A dangling orbital made of $s$ and $p_z$ holds one unpaired electron. Spin-orbit coupling, of strength $\zeta$, links it to a full level $B$ lying 4 eV below and an empty level $A$ lying 5 eV above. These two share the atom's $p_x,p_y$ character, with weight $a_B^2$ in $B$ and the rest in $A$; neighbour orbitals without orbital moment complete them. The model treats electrons as independent, and its round parameters are not fitted to silicon. Panels (a) and (b) use $\zeta=0.02$ eV for the model; $g_e$ is the free-electron value.

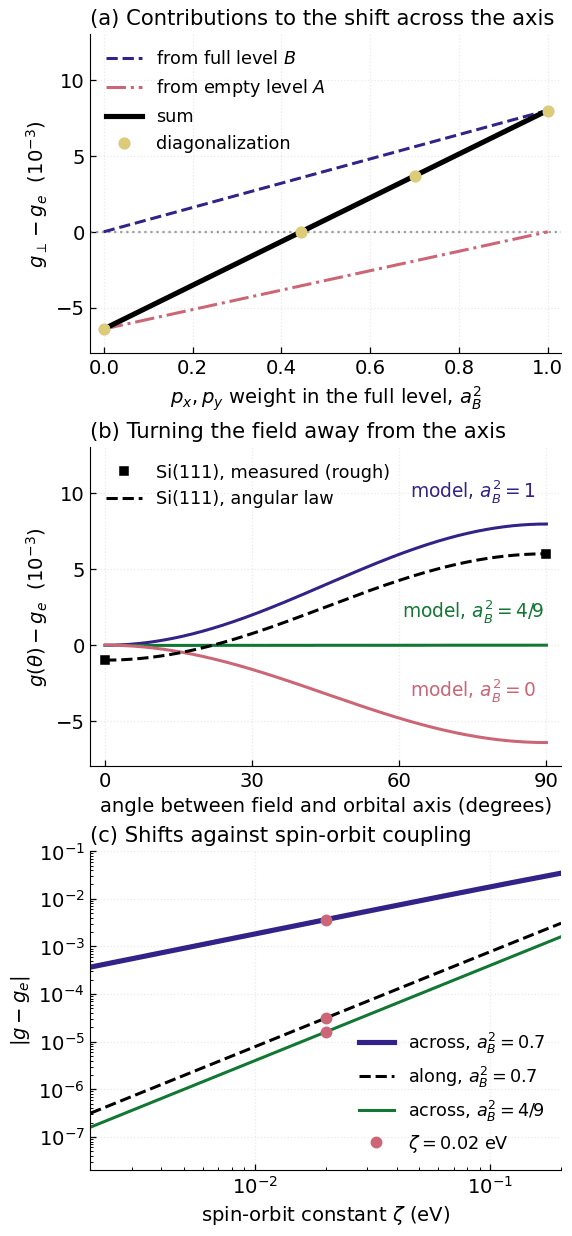

**Why is the green curve in (b) flat on the scale drawn? Choose the explanation that also fits (a) and (c).**

**A.** Spin-orbit coupling no longer mixes levels $A$ and $B$ into the dangling orbital.

**B.** A symmetry present only at this weight forbids any shift across the axis.

**C.** The first-order shifts through $A$ and $B$ cancel, leaving only higher orders.

**D.** Neighbour orbitals dilute the $p_x,p_y$ character, leaving a weak first-order shift.

**Answer: C.**

In (a), find the yellow point on the zero line and read the two broken lines directly above and below it. They are equally far from zero. Through $A$, the unpaired electron itself makes the virtual excursion; through $B$, an electron of opposite spin fills the vacancy, which reverses the sign. Balance requires

$$\frac{a_B^2}{4}=\frac{1-a_B^2}{5},\qquad a_B^2=\frac49 .$$

Panel (c) shows what survives. Between $\zeta=10^{-2}$ and $10^{-1}$ eV, the green line climbs twice as many decades as the thick blue one. Blue is nearly linear in $\zeta$, so green is quadratic. At the salmon marker, the green remainder is some two hundred times smaller than either contribution that cancelled in (a).

In the equivalent one-electron description, the admixed $p_x,p_y$ amplitudes cancel, and the orbital moment goes with them. The admixed neighbour amplitudes do not cancel. With the field across the axis, half their weight has spin along the original direction and half against it, so they add no net spin. The weight they take from the dangling orbital therefore lowers $g$ slightly, in proportion to $\zeta^2$.

**Why the others fail**

- **A:** Without mixing, both broken lines in (a) would be at zero at this weight, and the green line in (c) would be absent.
- **B:** A symmetry forbidding the shift would remove it at every $\zeta$, yet (c) shows it growing. The balance also depends on the energy gaps: change their ratio and the crossing in (a) moves.
- **D:** The total $p_x,p_y$ weight is the same all along the horizontal axis of (a); only its division between the levels changes. A weak first-order shift would also run parallel to the blue line in (c) at small $\zeta$, only lower.